Hydrogen in a disordered film: limits and scaling of solubility with Gaussian site energies

1. The model and its conventions

A model amorphous nickel–titanium contact film is annealed in hydrogen gas. Its interstitial sites differ in energy. Four premises define the model.

• Each site holds at most one hydrogen atom, and atoms on different sites do not interact.
• E is the free energy of placing one atom on a given empty site. The choice among sites is not counted in E.
• The values of E follow a normal distribution with mean E0 and standard deviation s, which does not change as the film fills.
• The gas is ideal H₂ in equilibrium with the film.

Write k for Boltzmann's constant, T for temperature and μ for the chemical potential of a hydrogen atom, with the same energy zero as E. A site of energy E is occupied with probability

f(E) = 1/[1 + exp((E − μ)/kT)].

The occupancy θ is the average of f over the sites. Equilibrium with the gas requires μ = ½μ(H₂), so

μ = ½μ°(T) + ½kT ln(p/p°),

where p° is the reference pressure and μ°(T) the chemical potential of H₂ at that pressure.

2. Dimensional analysis

Pause and predict: θ depends on μ, E0, s and kT. How many independent variables remain?

Shifting the energy zero changes μ and E0 together, so they enter through μ − E0. Three energies are left, and a pure number can depend on their ratios alone. Two variables remain:

x = (μ − E0)/kT,  w = s/kT.

With E = E0 + sz and φ(z) = exp(−z²/2)/√(2π), the occupancy is

θ = Θ(x, w) = ∫ φ(z)/[1 + exp(wz − x)] dz,

where z runs from −∞ to ∞. Replacing z by −z gives the symmetry

1 − Θ(x, w) = Θ(−x, w).

At fixed s and T, the empty fraction at μ = E0 + a therefore equals the filled fraction at μ = E0 − a for any energy a. With a = 0 this gives Θ(0, w) = ½ for every width.

3. Low chemical potential: Sieverts' law

If nearly all the sites that matter are empty, f ≈ exp(x − wz). The Gaussian integral then gives the dilute law

θ_S = exp(x + w²/2) = exp[(μ − E0)/kT + s²/(2k²T²)].

Since exp(μ/kT) varies as √p at fixed T, this is Sieverts' law. Disorder multiplies the dilute solubility by exp(w²/2).

Pause and predict: is it enough that μ lies well below the mean energy E0?

To find out, keep the blocking of filled sites. Two identities do the work:

f = exp(x − wz)(1 − f),
φ(z) exp(−wz) = exp(w²/2) φ(z + w).

Insert both in the integral and use z + w as the new variable. The result is

Θ(x, w) = exp(x + w²/2) [1 − Θ(x + w², w)].

The relative shortfall from the dilute law is therefore

δ = 1 − θ/θ_S = Θ(x + w², w).

This is the mean occupancy of a Gaussian set of sites with the same width s, but centred at

μ* = E0 − s²/kT.

Those deep sites carry the dilute solubility, so μ must be compared with μ*, not with E0.

Applying the identity a second time gives the leading correction:

θ = exp(x + w²/2) {1 − exp(x + 3w²/2) [1 − Θ(x + 2w², w)]}.

The square bracket lies between 0 and 1. Hence δ < exp(x + 3w²/2) at any x, and δ approaches this bound as x → −∞ at fixed w.

4. How far below μ* is far enough?

Let G = μ* − μ be the gap, so that δ = Θ(−G/kT, w).

Pause and predict: should G be measured in units of kT or of s?

Divide the shifted set of sites at the energy μ* − G/2. Sites above it lie at least G/2 above μ, so each has an occupancy below exp(−G/2kT). Sites below it form a fraction Φ(−G/2s), where Φ is the cumulative normal distribution, and each has an occupancy below 1. Therefore

δ < exp(−G/2kT) + Φ(−G/2s).

Both terms are small when G is many times the larger of kT and s. The two limits show that each scale is needed:

• w → 0 at fixed G/kT: δ → 1/[1 + exp(G/kT)], so kT sets the scale.
• w → ∞ at fixed G/s: δ → Φ(−G/s), so s sets the scale.

The dilute law thus requires μ to lie below E0 − s²/kT by several times the larger of kT and s.

5. The crossover point

Pause and predict: what fraction of the dilute law survives at μ = μ*?

There x = −w², so δ = Θ(0, w) = ½. For every width,

θ(μ*) = ½ exp(−w²/2).

Half of the solubility predicted by Sieverts' law is missing, although for large w the film as a whole is almost empty. Above μ* the shortfall exceeds one half, because Θ rises with x.

The local pressure exponent is n = d ln θ/d ln p = ½ ∂ln Θ/∂x. Differentiating the identity of section 3 at x = −w² gives

n* = ½ − D(w),  D(w) = ∫ φ(z)/[4 cosh²(wz/2)] dz.

For w → 0, D → 1/4 and n* → 1/4. For w → ∞, the factor 1/[4 cosh²(wz/2)] narrows to a peak of area 1/w, so D → 1/(w√(2π)) and n* → ½. A broad distribution can therefore show a slope close to Sieverts' value at a point where half the solubility is missing.

6. Narrow distribution: s much smaller than kT

Let f₀ = 1/[1 + exp(−x)] be the occupancy of sites with the single energy E0. Expand the integrand in wz at fixed x. The linear term averages to zero and z² averages to 1, which leaves

θ = f₀ + (w²/2) f₀(1 − f₀)(1 − 2f₀) + O(w⁴).

Pause and predict: does a little disorder raise or lower the occupancy?

The sign is that of 1 − 2f₀. Disorder raises θ when μ < E0 and lowers it when μ > E0. For f₀ → 0 the relative change is w²/2, the first term in the expansion of exp(w²/2) − 1.

If T grows at fixed μ − E0 and fixed s, both x and w vanish, and

θ = ½ + (μ − E0)/(4kT) + O(T⁻³).

7. Broad distribution: s much larger than kT

Now hold t = (μ − E0)/s = x/w fixed. Integration by parts, with u = wz − x, turns the occupancy into

θ = ∫ Φ(t + u/w) eᵘ/(1 + eᵘ)² du.

The weight is even in u, has unit area, and gives u² the mean π²/3. Since Φ″(t) = −tφ(t),

θ = Φ(t) − (π²/6)(kT/s)² t φ(t) + O(w⁻⁴).

The leading term fills every site below μ and none above it. This is also the low-temperature limit at fixed μ − E0 and s. If instead s grows at fixed μ and T, then t → 0 and

θ = ½ + (μ − E0)/(s√(2π)) + O(s⁻³).

Pause and predict: where in the lower tail does the step-filling formula give way to the dilute law?

For large negative t, Φ(t) ≈ φ(t)/|t|. The correction relative to the leading term is then (π²/6)t²/w². It reaches order one when |t| is comparable with w, that is, when E0 − μ is comparable with s²/kT. The step-filling regime ends at the same energy scale at which the dilute law begins.

8. High chemical potential

The symmetry of section 2 gives the nearly full film without a new integral:

1 − θ ≈ exp[(E0 − μ)/kT + s²/(2k²T²)].

The leading relative correction is −exp(−x + 3w²/2). The law requires μ to lie above E0 + s²/kT by several times the larger of kT and s.

Map of the crossovers:

• s ≪ kT: the shifts ±s²/kT are smaller than kT, so there is one crossover, centred at E0 and a few kT wide.
• s ≫ kT: a dilute region lies below E0 − s²/kT, step filling lies between the two shifted energies, and dilute vacancies lie above E0 + s²/kT.
• s = kT separates the two cases.

9. Numbers for the model film

Take T = 500 K and p° = 100000 Pa. The assumed width is s = 0.12 eV. The assumed free-energy cost of solution at the mean site is B = E0 − ½μ°(T) = 0.30 eV at this temperature. All results below belong to this model film. The variables are

w = 2.79,  x = −B/kT + ½ ln(p/p°).

The temperature s/k is 1390 K, so the anneal lies on the broad side of s = kT. Disorder raises the dilute solubility by a factor of 48.3. In the dilute law ∂ln θ/∂ln s = w² = 7.76 at fixed μ, E0 and T.

Setting x = −w² gives the crossover pressure

p* = p° exp[2(B/kT − w²)] = 2.04 × 10⁴ Pa.

There θ = 0.0103 and n* = 0.379.

Pause and predict: will Sieverts' law hold at a pressure one hundred times smaller than p*? Compare your answer with these values.

p = 0.01 Pa: θ_S = 1.45 × 10⁻⁵, θ = 1.43 × 10⁻⁵, δ = 0.0149
p = 1 Pa: θ_S = 1.45 × 10⁻⁴, θ = 1.35 × 10⁻⁴, δ = 0.0670
p = 100 Pa: θ_S = 0.00145, θ = 0.00114, δ = 0.210
p = 10000 Pa: θ_S = 0.0145, θ = 0.00786, δ = 0.457
p = 100000 Pa: θ_S = 0.0458, θ = 0.0185, δ = 0.595

At p*/100 the shortfall is 0.242. The approach to Sieverts' law is slow because a hundredfold drop in pressure lowers μ by kT ln 10, which is less than s here.

The gap rule of section 4 can be checked directly. At 4kT below μ* the shortfall is 0.113, whereas sites of a single energy would give 0.0180. At 4s below μ* it is 5.95 × 10⁻⁴.

The shortfall δ is plotted against pressure for the model film at T = 500 K, with s = 0.12 eV and B = 0.30 eV, and for sites that all have the single energy μ*. Both curves pass through ½ at p*, but towards lower pressure the film's shortfall fades much more slowly.

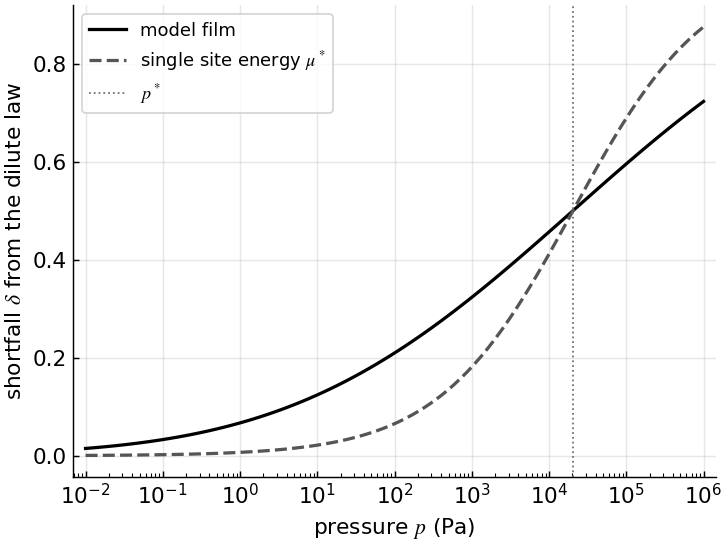

The bound of section 3 also yields a safe pressure. To guarantee δ < 0.05, choose exp(x + 3w²/2) = 0.05, which gives p = 0.0219 Pa. The shortfall at that pressure is 0.0197. It is less than half the bound because μ there lies above E0 − 2s²/kT, so the bracket in section 3 is below ½.

10. A last prediction

Suppose s is 5/4 as large, with B and T unchanged. By what factor does p* change?

Since ln p* contains −2w², the factor is exp[−2w²(25/16 − 1)] = exp(−9w²/8) = 1.62 × 10⁻⁴. More disorder increases the dilute solubility, and it also moves the saturation of the deep sites to lower pressure.